\section*{Model and conventions}

A silicon inversion layer fills $z>0$ behind a rough oxide interface. The model has two isotropic parabolic subbands, $n=0,1$, with edges $E_0<E_1$ and a common in-plane mass $m$. Electrons carry charge $-q$, with $q>0$. The driving field $\mathcal E$ points along $x$, and $\theta$ is the angle of the wavevector from $x$. Each subband has two spins and two equivalent valleys, which roughness does not mix. Its density of states per area is therefore
\begin{equation}
g=\frac{2m}{\pi\hbar^2}.
\end{equation}

Let $W_{nm}(\phi)\,d\phi$ be the elastic rate from a state of subband $n$ into subband $m$, with the wavevector turned by an angle between $\phi$ and $\phi+d\phi$. The golden-rule rate between two states is the same in both directions, so the Pauli factors cancel. To first order in $\mathcal E$ the steady Boltzmann equation is
\begin{equation}
-q\mathcal E\,v_n\cos\theta\,\frac{df_0}{dE}
=\sum_m\int_0^{2\pi}W_{nm}(\phi)\,[f_m(\theta+\phi)-f_n(\theta)]\,d\phi ,
\end{equation}
where all quantities are taken at the same energy $E$, $v_n=\hbar k_n/m$, and $m$ runs over the subbands open at $E$. (As an index, $m$ labels a subband; elsewhere it is the mass.)

\subsection*{The roughness rates}

Take a hard wall at $z=0$ and a constant confining field $F$. With $m_z$ the mass normal to the interface and $\ell=(\hbar^2/2m_zqF)^{1/3}$, the normalised states are
\begin{equation}
\psi_n(z)=\frac{\mathrm{Ai}(z/\ell-z_n)}{\sqrt{\ell}\,\mathrm{Ai}'(-z_n)},\qquad \mathrm{Ai}(-z_n)=0,\qquad E_n=qF\ell z_n .
\end{equation}
They share the slope $\psi_n'(0)=\ell^{-3/2}$. The model takes the matrix element of a wall displacement, to first order, as the displacement times $(\hbar^2/2m_z)\psi_n'(0)\psi_m'(0)$. This factor equals $qF$ for every pair of subbands.

The displacement has rms height $\Delta$ and autocorrelation $\Delta^2e^{-r^2/\Lambda^2}$, hence the power spectrum $\pi\Delta^2\Lambda^2e^{-Q^2\Lambda^2/4}$. Screening is left out of the model. With $Q^2=k_n^2+k_m^2-2k_nk_m\cos\phi$, the golden rule gives
\begin{equation}
W_{nm}(\phi)=\frac{w_0}{2\pi}\,
e^{-(x_n+x_m)/2+\sqrt{x_nx_m}\cos\phi},
\end{equation}
\begin{equation}
w_0=\frac{\pi m(qF)^2\Delta^2\Lambda^2}{\hbar^3},\qquad
x_n=\frac{\Lambda^2k_n^2}{2}=\frac{m\Lambda^2(E-E_n)}{\hbar^2}.
\end{equation}

\section*{An attempt that is wrong}

\textbf{Everything in this section after the first sentence leads to a wrong answer.} The task is to find the sheet conductivity when energies above $E_1$ contribute.

The attempt argues as follows. Just above $E_1$ the velocity $v_1$ is close to zero, so the upper subband carries almost no current. It is then dropped as a scattering partner, and each subband is left to relax by itself:
\begin{equation}
\sum_m\int_0^{2\pi}W_{nm}(\phi)[\cdots]\,d\phi\;\longrightarrow\;
\int_0^{2\pi}W_{nn}(\phi)[\cdots]\,d\phi
\qquad\textbf{(wrong)}.
\end{equation}
A first-harmonic distribution now gives
\begin{equation}
\frac{1}{\tau_n^{\rm wrong}}=\int_0^{2\pi}W_{nn}(\phi)(1-\cos\phi)\,d\phi
=w_0a_n,\qquad a_n=e^{-x_n}[I_0(x_n)-I_1(x_n)],
\end{equation}
with $I_0$ and $I_1$ the modified Bessel functions. The attempt uses these times at all energies and obtains, for the layer specified in the last section, a sheet conductivity of 0.682 mS. \textbf{This value is wrong.}

\section*{The symptom}

\textbf{Pause and predict.} Raise the energy of an electron in subband 0 through $E_1$. Does its rate of scattering into subband 1 grow from zero, or does it start at a finite value?

It starts at a finite value. At $k_1\to0$ the momentum transfer is $Q=k_0$ for every $\phi$, so
\begin{equation}
\Gamma_{01}=\int_0^{2\pi}W_{01}(\phi)\,d\phi\;\longrightarrow\;w_0e^{-x_0/2}.
\end{equation}
The density of final states in a parabolic two-dimensional subband is a step. It does not vanish with the velocity.

Each such event takes an electron with velocity $v_0$ to a state whose velocity tends to zero, so the event removes the electron's whole contribution to the current. The relaxation time of subband 0 must therefore drop abruptly at $E_1$. The attempt's $\tau_0^{\rm wrong}$ depends on $x_0$ alone and passes through $E_1$ continuously. That missing drop is the symptom.

\section*{The faulty line}

The faulty line is the replacement of the sum over $m$ by its term $m=n$. The bracket $f_m(\theta+\phi)-f_n(\theta)$ holds two processes. A small $v_1$ weakens the return of directed motion from subband 1, which is the first term. It leaves the loss from subband 0, the second term, at its full rate $\Gamma_{01}$. The attempt used the smallness of one term to delete both.

\section*{The mended derivation}

Keep the full sum and insert
\begin{equation}
f_n(\theta)=f_0+q\mathcal E\,v_n\tau_n\cos\theta\,\frac{df_0}{dE}.
\end{equation}

\textbf{Pause and predict.} Expand $\cos(\theta+\phi)=\cos\theta\cos\phi-\sin\theta\sin\phi$. Which part survives the integral over $\phi$?

Since $W_{nm}$ is even in $\phi$, the sine part integrates to zero. Dividing by $-q\mathcal E\cos\theta\,df_0/dE$ leaves
\begin{equation}
v_n=\sum_m\int_0^{2\pi}W_{nm}(\phi)\,[v_n\tau_n-v_m\tau_m\cos\phi]\,d\phi .
\end{equation}
The unknowns are coupled: $\tau_0$ depends on $\tau_1$ and the reverse.

For the current, multiply the distribution by $-qv_n\cos\theta$, average over $\theta$ and sum over states. The average of $\cos^2\theta$ is $1/2$, so
\begin{equation}
\sigma=\frac{q^2}{2}\sum_n\int_{E_n}^{\infty}g\,v_n^2\tau_n\left(-\frac{df_0}{dE}\right)dE .
\end{equation}

\subsection*{Solving the two-subband system}

Define the dimensionless integrals
\begin{equation}
G=e^{-(x_0+x_1)/2}I_0(\sqrt{x_0x_1}),\qquad
C=e^{-(x_0+x_1)/2}I_1(\sqrt{x_0x_1}).
\end{equation}
Above $E_1$ the balance reads
\begin{equation}
w_0\begin{pmatrix}a_0+G&-C\\-C&a_1+G\end{pmatrix}
\begin{pmatrix}v_0\tau_0\\v_1\tau_1\end{pmatrix}
=\begin{pmatrix}v_0\\v_1\end{pmatrix}.
\end{equation}
Inverting the matrix and using $v_n=\hbar\sqrt{2x_n}/(m\Lambda)$ gives
\begin{equation}
\sigma=\frac{2q^2}{\pi m\Lambda^2w_0}\int_{E_0}^{\infty}K(E)\left(-\frac{df_0}{dE}\right)dE,
\end{equation}
\begin{equation}
K=\frac{(a_1+G)x_0+2C\sqrt{x_0x_1}+(a_0+G)x_1}{(a_0+G)(a_1+G)-C^2}\quad(E>E_1),
\qquad K=\frac{x_0}{a_0}\quad(E<E_1).
\end{equation}
The attempt has $K^{\rm wrong}=x_0/a_0+x_1/a_1$ above $E_1$.

\subsection*{The sign and the threshold value of the error}

\textbf{Pause and predict.} Can the returning term $C$ ever make the attempt's conductivity too small in this model?

It cannot. The omitted part of the matrix has diagonal entries $G$ and off-diagonal entries $-C$. Its eigenvalues $G\pm C$ are positive, because $I_0(y)>I_1(y)\ge0$ for $y\ge0$. The retained part, with entries $a_0$ and $a_1$, is positive too. Adding one positive definite matrix to another lowers the quadratic form of the inverse, so $K<K^{\rm wrong}$ at every energy above $E_1$.

Now let $E$ approach $E_1$ from above. Then $x_1$ and $C$ vanish, $G\to e^{-x_0/2}$, and subband 0 alone contributes to $K$. The attempt is too large by the factor
\begin{equation}
R=\frac{K^{\rm wrong}}{K}=1+\frac{e^{x_0/2}}{I_0(x_0)-I_1(x_0)},
\qquad x_0=\frac{m\Lambda^2(E_1-E_0)}{\hbar^2}.
\end{equation}
As $x_0\to0$, $R\to2$. Scattering is then isotropic, and the second subband doubles the number of final states.

\section*{The size of the error}

The layer is at 300 K. Its inversion density is $N_s=$ 0.05 nm$^{-2}$ and its depletion density is $N_d=$ 0.01 nm$^{-2}$. The static dielectric constant of silicon is $\varepsilon_s=$ 11.7 (compiled value, Ioffe Institute). The confining field is set to the mean of the fields on the two sides of the inversion charge:
\begin{equation}
F=\frac{q(N_d+N_s/2)}{\varepsilon_s\varepsilon_0}.
\end{equation}
This gives 0.0541 V/nm.

The remaining parameters are assumed: an in-plane mass of 0.19 and a normal mass of 0.92 free-electron masses, $\Delta=$ 0.5 nm and $\Lambda=$ 1.5 nm. The results below belong to this model. The subband spacing is 86.6 meV, and $w_0$ is 19.6 ps$^{-1}$. The Fermi level $E_F$ follows from
\begin{equation}
N_s=g k_BT\sum_{n=0}^{1}\ln\left[1+e^{(E_F-E_n)/k_BT}\right],
\end{equation}
which places it 19.7 meV above $E_0$. The numerical energy integral ends 40 $k_BT$ above $E_1$.

At the threshold $x_0=$ 0.486 and $R=$ 2.57. The attempt thus more than doubles the contribution per unit energy there.

\textbf{Pause and predict.} Will the thermally averaged conductivity be wrong by the same factor $R$?

It is wrong by a smaller factor. Energies between $E_0$ and $E_1$ enter both calculations with the same $K$, and this common part dilutes the error.

At which energies above $E_1$ does the attempt gain its excess conductivity? The plot shows the contribution to $\sigma$ per unit energy in both calculations, for the layer at 300 K with $N_s=$ 0.05 nm$^{-2}$, $\Delta=$ 0.5 nm and $\Lambda=$ 1.5 nm. The gap is widest at the threshold and closes as the thermal factor $-df_0/dE$ dies away; the area between the curves is the attempt's excess in $\sigma$.

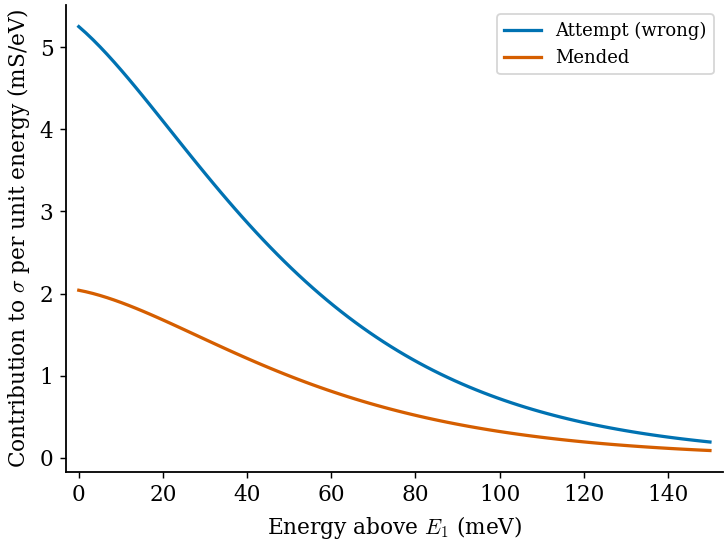

\begin{center}
\begin{tabular}{lcc}
Quantity & Attempt (wrong) & Mended \\
\hline
$\tau_0$ just above $E_1$ (fs) & 102 & 39.8 \\
Sheet conductivity $\sigma$ (mS) & 0.682 & 0.516 \\
Mobility $\sigma/(qN_s)$ (cm$^2$/(V\,s)) & 851 & 644
\end{tabular}
\end{center}

The omission raises the sheet conductivity by 32.2 \% of its mended value. The correct result for the model is $\sigma=$ 0.516 mS.